# Smoothing factor of damped Jacobi on stretched device meshes

On a mesh whose cells have sides $h_x\le h_y$, let

$$e=\left(\frac{h_x}{h_y}\right)^2,\qquad 0<e\le 1 .$$

For the five-point Laplacian, with the mesh spacing doubled in both directions on the next coarser grid, point Jacobi with the best damping weight has the smoothing factor

$$\mu=\frac{2+e}{2+3e}.$$

The problems below derive this formula, draw its cost in sweeps, find two remedies and apply all of it to a MOSFET channel mesh.

**Premises and conventions.** The equation is Poisson's equation for the potential with the charge held fixed and the permittivity uniform, so that it reads $-(\partial_x^2+\partial_y^2)u=f$. All cells are equal and the grid is unbounded; the indices $j$ and $k$ count points along $x$ and $y$. A sweep is one update of every point. The weight $\omega$ is real and the same at all points. The symbol $e$ denotes the squared spacing ratio; exponentials are written $\exp$.

## Problem 1: What does one sweep do to a wave?

Write the damped Jacobi sweep for the five-point scheme. Find the factor by which it multiplies an error of the form $v_{jk}=\exp[i(j\theta_1+k\theta_2)]$.

**Solution.** The discrete operator is

$$(Au)_{jk}=\frac{2u_{jk}-u_{j-1,k}-u_{j+1,k}}{h_x^2}+\frac{2u_{jk}-u_{j,k-1}-u_{j,k+1}}{h_y^2}.$$

Its diagonal entry is $d=2/h_x^2+2/h_y^2$. A damped Jacobi sweep replaces $u$ by

$$u+\frac{\omega}{d}\,(f-Au).$$

The solution $u^*$ satisfies $Au^*=f$. Subtracting it from both sides shows that the error $v=u-u^*$ becomes $v-(\omega/d)Av$.

For the wave, the two neighbours along $x$ add up to $2\cos\theta_1\,v_{jk}$, and those along $y$ to $2\cos\theta_2\,v_{jk}$. With the abbreviations

$$s_1=1-\cos\theta_1,\qquad s_2=1-\cos\theta_2,\qquad 0\le s_1,s_2\le 2,$$

this gives $Av=(2s_1/h_x^2+2s_2/h_y^2)\,v$. Dividing by $d$ and multiplying numerator and denominator by $h_x^2/2$ leaves

$$\frac{1}{d}Av=\lambda v,\qquad \lambda(\theta_1,\theta_2)=\frac{s_1+e\,s_2}{1+e}.$$

The wave therefore keeps its shape, and each sweep multiplies it by

$$S(\theta_1,\theta_2)=1-\omega\lambda(\theta_1,\theta_2).$$

The coupling along $y$, the direction of the long cell side, enters with the weight $e$.

## Problem 2: Which waves must the smoother remove?

Standard coarsening keeps the points with even $j$ and even $k$. Determine which waves the coarse grid cannot tell apart, and define the smoothing factor from that.

**Solution.** Adding $2\pi$ to an angle changes nothing on the fine grid, so every wave is represented once with $-\pi\le\theta_1,\theta_2<\pi$. On the coarse points, $j=2p$ and $k=2q$ with whole numbers $p$ and $q$, the wave takes the values

$$\exp[i(2p\,\theta_1+2q\,\theta_2)].$$

These do not change when $\pi$ is added to $\theta_1$, to $\theta_2$ or to both. Four fine-grid waves thus share one set of coarse values. One of the four has both angles in $[-\pi/2,\pi/2)$, because that interval has length $\pi$. It is called the low-frequency wave and represents the group on the coarse grid. The other three are high-frequency waves and are left to the smoother.

The smoothing factor for a given weight is the largest amplification among them:

$$\mu(\omega)=\max_{\text{high}}|1-\omega\lambda|.$$

Every high-frequency wave has $|\theta_1|\ge\pi/2$ or $|\theta_2|\ge\pi/2$. In terms of the abbreviations, $s_1\ge1$ or $s_2\ge1$.

## Problem 3: How far apart are the extreme values of $\lambda$?

Find the smallest and largest $\lambda$ among the high-frequency waves, and the waves that attain them.

**Solution.** Two cases cover the high-frequency set.

- If $s_1\ge1$, then $\lambda\ge 1/(1+e)$, because $s_2\ge0$.
- If $s_2\ge1$, then $\lambda\ge e/(1+e)$, because $s_1\ge0$.

Since $e\le1$, the second bound is the lower one. The wave $(\theta_1,\theta_2)=(0,\pi/2)$ has $s_1=0$ and $s_2=1$ and attains it. Hence

$$\lambda_{\min}=\frac{e}{1+e}.$$

At the upper end, $s_1\le2$ and $s_2\le2$ give $\lambda\le2$. The wave $(-\pi,-\pi)$ attains this bound, so $\lambda_{\max}=2$.

The wave at the lower end is constant along $x$ and has a wavelength of four cells along $y$. It changes along the weakly coupled direction, and this makes its $\lambda$ small when $e$ is small.

The upper end shows why damping is needed. With $\omega=1$ the wave $(-\pi,-\pi)$ is multiplied by $1-2=-1$: it flips its sign at each sweep and keeps its amplitude.

## Problem 4: What is the best weight?

Minimise $\mu(\omega)$ over all real $\omega$.

**Solution.** Write $a=\lambda_{\min}$ and $b=\lambda_{\max}$, with $0<a<b$. For fixed $\omega$ the function $|1-\omega\lambda|$ is convex in $\lambda$, so its maximum over the values between $a$ and $b$ lies at an end. Both ends are attained, which gives

$$\mu(\omega)=\max\big(|1-\omega a|,\ |1-\omega b|\big).$$

A lower bound follows from the triangle inequality:

$$(a+b)\,\mu(\omega)\ \ge\ b\,|1-\omega a|+a\,|1-\omega b|\ \ge\ \big|b(1-\omega a)-a(1-\omega b)\big|=b-a .$$

No weight can therefore do better than $(b-a)/(b+a)$. The choice $\omega=2/(a+b)$ reaches this value, because then

$$1-\omega a=\frac{b-a}{b+a},\qquad 1-\omega b=-\frac{b-a}{b+a}.$$

The best weight balances the two extreme waves: they shrink at the same rate, one with a fixed sign and one with an alternating sign.

Inserting $a=e/(1+e)$ and $b=2$ and multiplying through by $1+e$ yields

$$\boxed{\ \omega_{\rm opt}=\frac{2(1+e)}{2+3e},\qquad \mu=\frac{2+e}{2+3e}\ }$$

Square cells, $e=1$, have $\omega_{\rm opt}=4/5$ and $\mu=3/5$. The derivative

$$\frac{d\mu}{de}=-\frac{4}{(2+3e)^2}$$

is negative, so $\mu$ rises steadily as the cells are stretched, and it tends to 1 for $e\to0$.

## Problem 5: What does stretching cost in sweeps?

Find the number of sweeps that reduces every high-frequency wave at least tenfold, and its growth for strongly stretched cells.

**Solution.** After $\nu$ sweeps the largest amplification is $\mu^\nu$. The condition $\mu^\nu\le1/10$ gives the smallest whole number

$$\nu=\left\lceil\frac{\ln 10}{\ln(1/\mu)}\right\rceil .$$

For square cells this is 5 sweeps. For small $e$ write

$$\ln\frac1\mu=\ln\frac{2+3e}{2+e}=\ln\left(1+\frac{2e}{2+e}\right).$$

Divided by $e$, this tends to 1 as $e\to0$. Rounding up adds less than one sweep, so $e\,\nu\to\ln10$, and to leading order

$$\nu\simeq\frac{\ln10}{e}=\ln10\,\left(\frac{h_y}{h_x}\right)^2 .$$

In this limit, doubling the aspect ratio of the cells quadruples the number of sweeps.

## Problem 6: Two ways to remove the slow wave

The slow wave $(0,\pi/2)$ varies along $y$ alone. Compute the optimal smoothing factor (a) when the grid is coarsened along $x$ alone, and (b) when standard coarsening is kept but each line of points along $x$ is updated as a whole.

**Solution (a), semicoarsening.** The coarse grid keeps even $j$ and all $k$. Two waves now share their coarse values when their $\theta_1$ differ by $\pi$, and $\theta_2$ plays no part. The high-frequency waves are those with $\theta_1$ outside $[-\pi/2,\pi/2)$, so $s_1\ge1$ for all of them. The slow wave has $\theta_1=0$ and passes to the coarse grid.

The first case of Problem 3 gives $\lambda_{\min}=1/(1+e)$, attained by the wave $(\pi/2,0)$, which has $s_1=1$ and $s_2=0$. The upper end stays at 2. Problem 4 with $a=1/(1+e)$ and $b=2$ then yields

$$\omega_{\rm s}=\frac{2(1+e)}{3+2e},\qquad \mu_{\rm s}=\frac{1+2e}{3+2e}.$$

The derivative $d\mu_{\rm s}/de=4/(3+2e)^2$ is positive. Over $0<e\le1$ the factor therefore lies above 1/3 and does not exceed 3/5.

**Solution (b), line Jacobi.** The diagonal $d$ is replaced by the operator $B$ that holds the diagonal and the coupling along $x$:

$$(Bv)_{jk}=\frac{2v_{jk}-v_{j-1,k}-v_{j+1,k}}{h_x^2}+\frac{2v_{jk}}{h_y^2}.$$

A sweep adds $\omega B^{-1}(f-Au)$ to $u$, which takes one tridiagonal solution per line. On a wave, $A$ acts as $(2/h_x^2)(s_1+e\,s_2)$ and $B$ as $(2/h_x^2)(s_1+e)$, so that

$$\lambda_{\rm L}=\frac{s_1+e\,s_2}{s_1+e}.$$

If $s_2\ge1$, then $\lambda_{\rm L}\ge1$. If $s_2<1$, a high-frequency wave must have $s_1\ge1$, and

$$\lambda_{\rm L}\ge\frac{s_1}{s_1+e}\ge\frac{1}{1+e}.$$

The wave $(\pi/2,0)$ attains this bound. From $s_2\le2$ it follows that $\lambda_{\rm L}\le2$, attained at $(0,-\pi)$. The two ends are those of part (a), and so are the best weight and the smoothing factor: $\omega_{\rm L}=\omega_{\rm s}$ and $\mu_{\rm L}=\mu_{\rm s}$.

The plot below shows the number of sweeps for a tenfold reduction, before rounding up, against the aspect ratio of the cells, with the best weight for each method. For point Jacobi with standard coarsening it climbs and approaches the leading-order law of Problem 5. With either remedy it starts from the same value at square cells, falls as the cells are stretched and levels off.

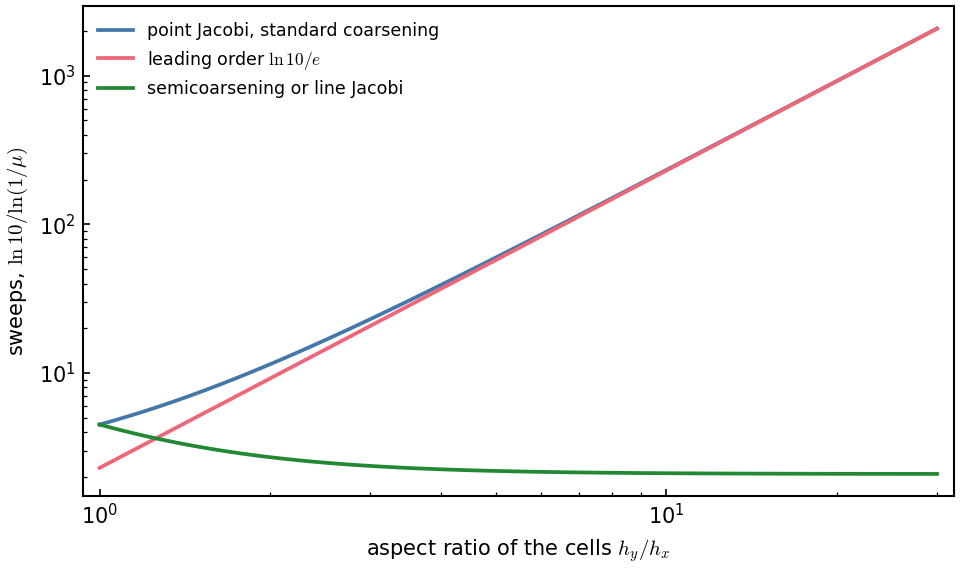

## Problem 7: A MOSFET channel mesh

A model channel is meshed with cells of 0.2 nm along the depth $x$, normal to the gate oxide, and 2 nm along the channel $y$. The premises stated at the top hold inside the channel. Find the best weight and smoothing factor of point Jacobi, the slow error and the number of sweeps for a tenfold reduction. Then compare with the remedies of Problem 6.

**Solution.** The squared spacing ratio is $e=$ 0.0100. Problem 4 gives

- the best weight $\omega_{\rm opt}=$ 0.9951,
- the smoothing factor $\mu=$ 0.9901.

The slow error is uniform over the depth and has a wavelength of $4h_y=$ 8 nm along the channel. Five sweeps leave 95.2 % of its amplitude; on square cells, five sweeps leave at most 7.78 % of any high-frequency wave. A tenfold reduction takes 233 sweeps, against 5 on square cells.

**Check on a small patch.** On a periodic patch of 4 by 4 cells the angles are multiples of $\pi/2$. Apart from the constant, each wave has an angle of size $\pi/2$ or $\pi$, and both extreme waves of Problem 3 are present. Diagonalising the matrix of the damped sweep with $\omega_{\rm opt}$ gives the eigenvalue 1 for the constant. The remaining eigenvalues run from −0.9901 to 0.9901, which is the balanced pair $\mp\mu$.

**Keeping the weight of square cells.** With $\omega=4/5$ the wave at $\lambda_{\max}$ is multiplied by $-3/5$ and the slow wave by $1-4e/(5+5e)=$ 0.9921. The slow wave sets the factor, and a tenfold reduction takes 290 sweeps. Tuning the weight saves 57 sweeps and leaves 233.

**Remedies.** Semicoarsening along the depth, or line Jacobi with lines along the depth, has the weight $\omega_{\rm s}=$ 0.669 and the factor $\mu_{\rm s}=$ 0.338. A tenfold reduction then takes 3 sweeps.

Each semicoarsening step doubles $h_x$ and multiplies $e$ by 4. If the five-point scheme is set up anew on each level, the formulas give the following factors for as long as $h_x\le h_y$:

| $h_x$ (nm) | $e$ | $\mu$, point Jacobi, standard coarsening | $\mu_{\rm s}$, point Jacobi, semicoarsening |
|---|---|---|---|
| 0.2 | 0.0100 | 0.990 | 0.338 |
| 0.4 | 0.0400 | 0.962 | 0.351 |
| 0.8 | 0.160 | 0.871 | 0.398 |
| 1.6 | 0.640 | 0.673 | 0.533 |

On all four levels the semicoarsening factor stays below the value 3/5 of square cells, while the factor for standard coarsening stays above it. For this channel mesh, the change of coarsening direction or of the update from points to lines cuts the smoothing from 233 sweeps to 3.